# Silylene delivery to a hot wafer: the perfect-absorber assumption

Silane decomposes in the hot gas above a wafer by SiH$_4$ → SiH$_2$ + H$_2$. The silylene, SiH$_2$, then either diffuses to the wafer or reacts in the gas. For a perfectly absorbing wafer, its flux to the surface is

$$J_0=\frac{P_0\,d\,L}{d+L},\qquad d=\frac{R T_w^2}{E g},\qquad L=\sqrt{\frac{D}{k_l}} .$$

This page drops the perfect absorber and keeps every other premise. The flux then falls by the relative amount $\sqrt{Dk_l}/k_s$ to first order, where $k_s$ is the speed at which the surface takes up silylene.

## Premises and conventions

- The height $z$ is measured from the wafer into the gas, and $J$ is positive towards the wafer.
- The temperature is $T=T_w-gz$, with $g>0$.
- The silane concentration is uniform, so the production rate per volume, $P$, varies with height through its Arrhenius factor $\exp(-E/RT)$ alone.
- The diffusion coefficient $D$ and the first-order gas-loss constant $k_l$ are uniform. All gas-phase loss of silylene is contained in $k_l$.
- The gas is treated as a half-space in which the silylene concentration $n$ stays bounded.

To first order in $z$, $1/T= 1/T_w+gz/T_w^2$. The production rate therefore becomes $P=P_0e^{-z/d}$, where $P_0$ is its value at the wafer and $d$ is the length given above. This form is used at all heights.

## Where the assumption enters

In steady state, diffusion, loss and production balance:

$$D\,n''-k_l n+P_0e^{-z/d}=0 .$$

Multiply by $e^{-z/L}$ and integrate over the gas. Two integrations by parts give

$$\int_0^\infty e^{-z/L}D\,n''\,dz=-D\,n'(0)-\frac{D}{L}\,n(0)+\frac{D}{L^2}\int_0^\infty e^{-z/L}n\,dz .$$

Because $D/L^2=k_l$, the last integral cancels the loss term. With $J=D\,n'(0)$ and $n_0=n(0)$, what remains is

$$J+\frac{D}{L}\,n_0=\int_0^\infty P_0e^{-z/d}e^{-z/L}\,dz=\frac{P_0\,d\,L}{d+L}=J_0 .$$

No property of the surface has been used so far. The perfect absorber enters here, as the boundary condition $n_0=0$, and turns this balance into $J=J_0$.

The extra term has a direct meaning. A nonzero $n_0$ adds a concentration $n_0e^{-z/L}$ to the perfect-absorber profile. The gas consumes this addition at the rate $k_l n_0L=Dn_0/L$ per unit area, which is the flux the wafer loses.

## A surface with finite uptake

Let each silylene that strikes the wafer be absorbed with probability $\gamma$ and otherwise return to the gas as silylene. We need the relation between $J$ and $n_0$.

Let $u$ be the velocity component towards the wafer. As a closure, take its distribution at the surface to be $n_0M(u)(1+au)$, where $M$ is the normalised one-dimensional Maxwell distribution at $T_w$ and $a$ is a constant set by the net flux. The fluxes towards and away from the wafer are then

$$J_{\rm in}=\frac{n_0\bar v}{4}+\frac J2,\qquad J_{\rm out}=\frac{n_0\bar v}{4}-\frac J2,\qquad \bar v=\sqrt{\frac{8k_BT_w}{\pi m}},$$

with $m$ the mass of a silylene molecule. The returning flux is $J_{\rm out}=(1-\gamma)J_{\rm in}$. Solving for $J$ gives

$$J=k_s n_0,\qquad k_s=\frac{\gamma\,\bar v}{2(2-\gamma)} .$$

Even $\gamma=1$ leaves $k_s$ finite, at $\bar v/2$. Absorbing every molecule that arrives is therefore not the same as setting $n_0=0$: a finite flux carried at finite speed needs a finite concentration.

## The correction

Insert $n_0=J/k_s$ into the balance:

$$J=\frac{J_0}{1+\eta},\qquad \eta=\frac{D}{Lk_s}=\frac{\sqrt{Dk_l}}{k_s}=\frac{2(2-\gamma)}{\gamma}\,\frac{\sqrt{Dk_l}}{\bar v} .$$

The first correction is thus

$$J\approx J_0(1-\eta).$$

The difference between the full expression and this one is $J_0\,\eta^2/(1+\eta)$. It is positive, so the first-order formula overstates the loss of flux.

Three consequences help when using the result:

- **The production profile drops out of the relative correction.** Neither $P_0$ nor $d$ appears in $\eta$. Changing $E$ or $g$ alone changes $J_0$ but leaves $J/J_0$ as it was.
- **Gas loss is essential.** As $k_l\to0$, $\eta\to0$ for any fixed $\gamma>0$. A molecule that is returned by the wafer and has no loss channel in the gas is eventually absorbed.
- **A length comparison gives the same number.** Define $\ell=D/k_s$. Then $n_0=\ell\,n'(0)$ and $\eta=\ell/L$.

## Size for SiH$_4$ in H$_2$

Take a wafer at 1250 K and a total pressure of 1 atm. The following are assumed model parameters, so the results belong to the model:

| Assumed parameter | Value |
|---|---|
| Activation energy $E$ | 220 kJ/mol |
| Temperature gradient $g$ | 1000 K/cm |
| Diffusion coefficient $D$ | 10 cm²/s |
| Gas-loss constant $k_l$ | 10⁵ s⁻¹ |
| Absorption probability $\gamma$ | 0.5 |

The two lengths are $d=$ 591 µm and $L=$ 100 µm. With a silylene mass of 30.1 amu, the mean speed is $\bar v=$ 938 m/s and the uptake speed is $k_s=$ 156 m/s. This gives $\ell=$ 6.40 µm and $\eta=$ 0.0640.

The first correction lowers the silylene flux by 6.40 %. The full expression lowers it by 6.01 %. As a fraction of all silylene produced, $P_0d$, delivery falls from 0.145 for the perfect absorber to 0.136.

The table repeats the calculation for complete absorption and for a lower assumed probability, with the other parameters unchanged.

| $\gamma$ | $k_s$ (m/s) | $\eta$ | First-order loss of flux (%) | Full loss of flux (%) |
|---|---|---|---|---|
| 1 | 469 | 0.0213 | 2.13 | 2.09 |
| 0.5 | 156 | 0.0640 | 6.40 | 6.01 |
| 0.1 | 24.7 | 0.405 | 40.5 | 28.8 |

To find the absorption probability at which the full loss is 1/10, set $\eta=1/9$ and solve for $\gamma$:

$$\gamma_{1/10}=\frac{36\sqrt{Dk_l}}{\bar v+18\sqrt{Dk_l}} .$$

Here $\gamma_{1/10}=$ 0.322. Since $\eta$ decreases as $\gamma$ increases, a larger absorption probability keeps the loss below 1/10.

The first-order loss stays close to the full loss near complete absorption and rises ever further above it as $\gamma$ falls. Both are plotted against $\gamma$ for $T_w=$ 1250 K, with $D=$ 10 cm²/s and $k_l=$ 10⁵ s⁻¹ held fixed. The two marked lines cross on the full curve, at $\gamma_{1/10}$.

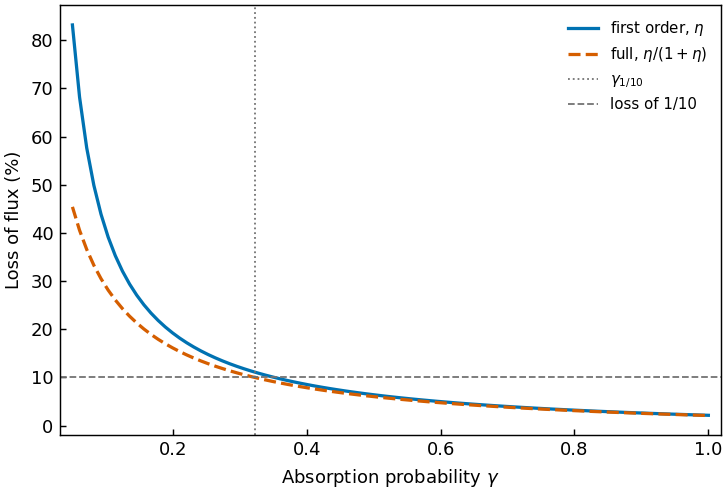

The gas-loss constant enters through its square root: multiplying $k_l$ by 4 doubles $\eta$. Pressure can cancel altogether. If $D\propto1/p$ and $k_l\propto p$ at fixed temperature and composition, the product $Dk_l$ does not change, and neither does $\eta$ at fixed $\gamma$.